# Appendix: Power limit of a moving X-ray anode spot

An electron beam heats a small rectangle on the surface of a moving anode. The power that this rectangle can absorb is limited by the permitted rise of the surface temperature. This appendix derives the limit for a fast anode from the three-dimensional heat equation, and bounds the effect of heat that spreads sideways.

## 1. Premises and conventions

1. The anode fills the half-space $z\ge 0$, with $z$ the depth. Its thermal conductivity $k$, density $\rho$ and specific heat $c$ are constants. The diffusivity is $\kappa=k/(\rho c)$.
2. The beam is fixed in the laboratory and heats the rectangle $0<x<w$, $|y|<l/2$. The anode moves through it in the $+x$ direction at constant speed $v$. Thus $w$ is the spot width along the motion and $l$ the spot length across it. The curvature of the track is neglected.
3. The absorbed power $P$ is spread uniformly, so the absorbed flux is $q=P/(lw)$. It is deposited in the plane $z=0$. Power carried away by backscattered electrons is not part of $P$.
4. No heat leaves through the surface.
5. The material arrives with a uniform temperature $T_{\rm in}$, which includes any heating left from earlier turns. The temperature rise $\theta$ is counted from $T_{\rm in}$, and its greatest permitted value is $D$.
6. The beam has been on long enough for $\theta$ to be steady in the laboratory frame.

The error function is $\operatorname{erf}(u)=\frac{2}{\sqrt\pi}\int_0^u e^{-t^2}dt$, and $\operatorname{erfc}=1-\operatorname{erf}$.

Two dimensionless parameters describe the problem:

$$
\mathrm{Pe}=\frac{vw}{\kappa},\qquad \lambda=\frac{l}{w}. \tag{1}
$$

An element of the anode crosses the spot in the time $w/v$. With the diffusion length defined as $L=\sqrt{\kappa w/v}$, one has $L/w=\mathrm{Pe}^{-1/2}$. A large $\mathrm{Pe}$ therefore means that heat diffuses over a small fraction of the spot width during the transit.

## 2. Temperature under the moving spot

Let an energy $E$ be released at one point of the surface. In the frame of the anode, at a distance $R$ from that point and a time $\tau$ later, the temperature rise is

$$
\theta_E=\frac{E}{\rho c}\,\frac{2}{(4\pi\kappa\tau)^{3/2}}\,e^{-R^2/(4\kappa\tau)} . \tag{2}
$$

This function satisfies $\partial_\tau\theta_E=\kappa\nabla^2\theta_E$. It is even in $z$, so its flux through $z=0$ vanishes for $\tau>0$. The factor 2 makes the integral of $\rho c\,\theta_E$ over the half-space equal to $E$.

Now consider energy deposited at the laboratory position $(x',y')$ a time $\tau$ ago. The material that received it has since moved to $(x'+v\tau,y')$. The heat equation is linear, so the contributions $E=q\,dx'dy'd\tau$ add. At the surface point $(x,y)$ the sum is

$$
\theta(x,y)=\frac{q}{\rho c}\int_0^\infty\frac{d\tau}{\sqrt{\pi\kappa\tau}}\;F\,G , \tag{3}
$$

where the two factors come from the integrals over $x'$ and $y'$:

$$
F=\int_0^w\frac{e^{-(x-x'-v\tau)^2/(4\kappa\tau)}}{\sqrt{4\pi\kappa\tau}}dx'
=\frac12\left[\operatorname{erf}\frac{x-v\tau}{2\sqrt{\kappa\tau}}-\operatorname{erf}\frac{x-v\tau-w}{2\sqrt{\kappa\tau}}\right],
$$

$$
G=\frac12\left[\operatorname{erf}\frac{y+l/2}{2\sqrt{\kappa\tau}}-\operatorname{erf}\frac{y-l/2}{2\sqrt{\kappa\tau}}\right].
$$

Both are integrals of a normalised Gaussian over a finite interval, so they lie between 0 and 1. At a depth $z$ the integrand of (3) carries the further factor $e^{-z^2/(4\kappa\tau)}\le1$. The highest temperature is therefore found at the surface.

Set $\xi=x/w$, $\sigma=v\tau/w$ and $a=\sqrt{\mathrm{Pe}}/2$. Since $\rho c\sqrt\kappa=\sqrt{k\rho c}$, equation (3) becomes

$$
\frac{\theta}{\theta_0}=\frac12\int_0^\infty\frac{d\sigma}{\sqrt\sigma}\,F\,G,
\qquad
\theta_0=2q\sqrt{\frac{w}{\pi k\rho c\,v}}, \tag{4}
$$

with

$$
F=\frac12\left[\operatorname{erf}\frac{a(\xi-\sigma)}{\sqrt\sigma}-\operatorname{erf}\frac{a(\xi-1-\sigma)}{\sqrt\sigma}\right].
$$

On the centre line $y=0$ the other factor is $G=\operatorname{erf}\!\big(\lambda a/(2\sqrt\sigma)\big)$.

## 3. The fast limit

Let $\mathrm{Pe}\to\infty$ at fixed $\lambda$, and take a point on the centre line inside the spot, $0<\xi<1$. Then $G\to1$. The factor $F$ tends to 1 for $0<\sigma<\xi$ and to 0 for $\sigma>\xi$. In physical terms, the element remembers the flux it has received since it entered the spot. Equation (4) gives

$$
\frac{\theta}{\theta_0}\to\frac12\int_0^{\xi}\frac{d\sigma}{\sqrt\sigma}=\sqrt{\xi}. \tag{5}
$$

The limit may be taken under the integral. For $\sigma<\xi$ the integrand is at most $\sigma^{-1/2}$. For $\sigma>\xi$ one has $F\le\frac12\operatorname{erfc}[a(\sigma-\xi)/\sqrt\sigma]$, which decreases as $a$ grows and is integrable with the weight $\sigma^{-1/2}$.

In the original variables, (5) is the heating of a half-space by a constant flux for the time $t=x/v$:

$$
\theta=\frac{q}{\rho c}\int_0^{t}\frac{d\tau}{\sqrt{\pi\kappa\tau}}=2q\sqrt{\frac{t}{\pi k\rho c}} .
$$

The temperature rises toward the trailing edge $x=w$, where the exposure time reaches $w/v$ and the limiting profile reaches $\theta_0$. It remains to show that the maximum over the whole surface also tends to $\theta_0$. The next two sections do so with explicit bounds at finite $\mathrm{Pe}$.

## 4. Upper bound on the peak temperature

Because $G\le1$, the temperature at any point is at most that under a spot of infinite length. Define

$$
W(\xi)=\frac12\int_0^\infty\frac{d\sigma}{\sqrt\sigma}\;\frac12\left[1+\operatorname{erf}\frac{a(\xi-\sigma)}{\sqrt\sigma}\right]. \tag{6}
$$

The infinitely long spot then has the profile $S(\xi)=W(\xi)-W(\xi-1)$, in units of $\theta_0$.

**Position of the maximum.** The integrand of (6) increases with $\xi$, so $W$ is positive and increasing. For $\xi>0$ its derivative is

$$
W'(\xi)=\frac{a}{2\sqrt\pi}\int_0^\infty\frac{d\sigma}{\sigma}\,e^{-a^2(\xi-\sigma)^2/\sigma}
=\frac{a}{\sqrt\pi}\int_0^\infty e^{-2a^2\xi(\cosh u-1)}\,du , \tag{7}
$$

where the substitution is $\sigma=\xi e^{u}$ and the evenness in $u$ has been used. The last form decreases with $\xi$. For $\xi>1$ this gives $S'(\xi)=W'(\xi)-W'(\xi-1)<0$, so the surface cools behind the spot and $S(\xi)\le S(1)\le W(1)$. For $\xi\le1$ one has $S(\xi)\le W(\xi)\le W(1)$. Hence $W(1)$ bounds the temperature everywhere.

**Value of the bound.** With $\sigma=r^2$ and $s=r-1/r$,

$$
W(1)=\frac12\int_0^\infty\operatorname{erfc}(as)\,dr .
$$

Integrate by parts. The boundary term $r\operatorname{erfc}(as)$ vanishes at both ends, and $s$ runs from $-\infty$ to $\infty$:

$$
W(1)=\frac{a}{\sqrt\pi}\int_{-\infty}^{\infty}r\,e^{-a^2s^2}ds,
\qquad r=\frac{s}{2}+\sqrt{1+\frac{s^2}{4}} .
$$

The odd term $s/2$ integrates to zero, which leaves

$$
W(1)=\frac{a}{\sqrt\pi}\int_{-\infty}^{\infty}\sqrt{1+\frac{s^2}{4}}\;e^{-a^2s^2}ds . \tag{8}
$$

The square root lies between $1$ and $1+s^2/8$. The Gaussian average of $s^2$ is $1/(2a^2)=2/\mathrm{Pe}$. Therefore

$$
1\le W(1)\le 1+\frac{1}{4\,\mathrm{Pe}} . \tag{9}
$$

## 5. Lower bound on the peak temperature

The peak is at least as high as the temperature at any chosen point. Choose the middle of the trailing edge, $\xi=1$, $y=0$.

**Heat lost behind the spot.** For infinite length the value there is $S(1)=W(1)-W(0)$, and

$$
W(0)=\frac12\int_0^\infty\operatorname{erfc}(ar)\,dr=\frac{1}{2a\sqrt\pi}=\frac{1}{\sqrt{\pi\,\mathrm{Pe}}} . \tag{10}
$$

**Heat lost past the ends.** A finite length lowers the value further by

$$
\delta=\frac12\int_0^\infty\frac{d\sigma}{\sqrt\sigma}\,F\,\operatorname{erfc}\frac{\lambda a}{2\sqrt\sigma}.
$$

For $u>0$,

$$
\operatorname{erfc}(u)\le\frac{2}{\sqrt\pi}\int_u^\infty\frac{t}{u}e^{-t^2}dt=\frac{e^{-u^2}}{u\sqrt\pi}\le\frac{1}{u\sqrt\pi}.
$$

With $u=\lambda a/(2\sqrt\sigma)$ the powers of $\sigma$ cancel, so

$$
\delta\le\frac{1}{\lambda a\sqrt\pi}\int_0^\infty F\,d\sigma .
$$

At $\xi=1$ one has $F\le\frac12\operatorname{erfc}(as)$. The same substitution and integration by parts as before give

$$
\int_0^\infty F\,d\sigma\le\int_0^\infty r\operatorname{erfc}(as)\,dr
=\frac{a}{\sqrt\pi}\int_{-\infty}^{\infty}r^2e^{-a^2s^2}ds=1+\frac{1}{\mathrm{Pe}} . \tag{11}
$$

The last equality holds because the even part of $r^2$ is $1+s^2/2$. Since $1/a=2/\sqrt{\mathrm{Pe}}$,

$$
\delta\le\frac{2}{\lambda\sqrt{\pi\,\mathrm{Pe}}}\left(1+\frac1{\mathrm{Pe}}\right).
$$

**Combined result.** The peak rise $\theta_{\max}$ of the full three-dimensional solution satisfies $B_-\le\theta_{\max}/\theta_0\le B_+$, with

$$
B_-=1-\frac{1}{\sqrt{\pi\,\mathrm{Pe}}}-\frac{2w}{l\sqrt{\pi\,\mathrm{Pe}}}\left(1+\frac{1}{\mathrm{Pe}}\right),
\qquad
B_+=1+\frac{1}{4\,\mathrm{Pe}} . \tag{12}
$$

Both bounds tend to 1 as $\mathrm{Pe}\to\infty$ at fixed $l/w$. This proves that $\theta_{\max}\to\theta_0$.

## 6. The power limit

Set the limiting peak rise $\theta_0$ equal to the permitted rise $D$, and insert $q=P/(lw)$:

$$
D=\frac{2P}{lw}\sqrt{\frac{w}{\pi k\rho c\,v}} .
$$

Solving for the power gives

$$
\boxed{\,P_0=\frac{l\,w\,D}{2}\sqrt{\frac{\pi k\rho c\,v}{w}}\,} \tag{13}
$$

This is the leading form of the absorbed-power limit for $\mathrm{Pe}\gg1$ at fixed $l/w$. The corresponding power density is

$$
\frac{P_0}{lw}=\frac D2\sqrt{\frac{\pi k\rho c\,v}{w}}\;\propto\;\sqrt{\frac vw} . \tag{14}
$$

Three consequences follow at fixed $D$ and fixed material constants:

- A fourfold speed doubles both the power and the power density.
- A spot with one quarter of the width, at the same speed and length, has twice the power density. Its total power is halved, because $P_0\propto l\sqrt{vw}$.
- The material enters through the product $k\rho c$. Conductivity and volumetric heat capacity have equal weight in the limit.

At finite $\mathrm{Pe}$ the peak rise is proportional to $P$. The power $P_{\max}$ at which the full solution reaches $D$ is therefore $P_0\,\theta_0/\theta_{\max}$. When $B_->0$, equation (12) encloses it:

$$
\frac{P_0}{B_+}\le P_{\max}\le\frac{P_0}{B_-} . \tag{15}
$$

The left side is a power at which the rise does not exceed $D$ under the premises of Section 1, for any $\mathrm{Pe}$ and any $l/w$.

## 7. Numerical illustration: a rotating anode

Consider a model metal anode in place of a rotating molybdenum anode. The spot has the width $w=$ 70 µm along the motion and the length $l=$ 700 µm across it. The track radius is 50 mm and the anode makes 100 turns per second. The thermal constants are assumed, round parameters of the model: $k=$ 100 W/(m K) and $\rho c=$ 2.5 × 10⁶ J/(m³ K). The permitted rise above the entry temperature is also assumed, $D=$ 1000 K. The results belong to this model and are not a rating of molybdenum.

The speed is the track circumference times the rotation frequency, $v=$ 31.4 m/s. The remaining quantities follow from the equations above.

| Quantity | Relation | Value |
|---|---|---|
| Transit time | $w/v$ | 2.23 µs |
| Diffusivity | $k/(\rho c)$ | 40 mm²/s |
| Diffusion length | $\sqrt{\kappa w/v}$ | 9.44 µm |
| Péclet number | (1) | 55.0 |
| Power density | (14) | 9.39 kW/mm² |
| Absorbed power $P_0$ | (13) | 460 W |
| Lower bound on $P_{\max}$ | (15) | 458 W |
| Upper bound on $P_{\max}$ | (15) | 506 W |

The diffusion length is less than a fifth of the spot width, so the anode meets the condition of weak spreading during the transit. Equation (12) gives $B_-=$ 0.9084 and $B_+=$ 1.005. Direct integration of (4) at the middle of the trailing edge gives $\theta/\theta_0=$ 0.9284, which lies between them. For this model anode, the fast-limit formula thus gives an absorbed power of 460 W, and the full heat-conduction solution places the limit between 458 W and 506 W.

How closely does the temperature under the spot follow the fast limit $\sqrt{\xi}$ at a finite speed? The plot compares this limit with the full solution (4) on the centre line $y=0$, for the model anode at 100 and at 10 turns per second, with the spot dimensions and material constants held fixed. The full solution lies above the limit at the leading edge and below it at the trailing edge, and both departures are larger at the lower speed.

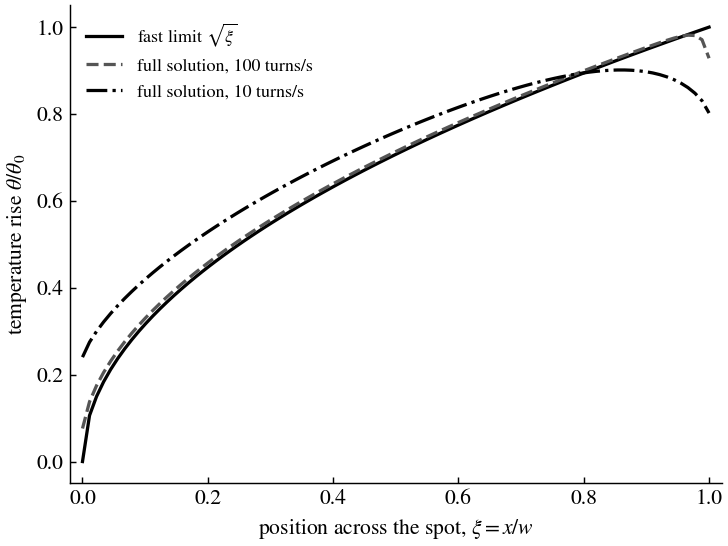

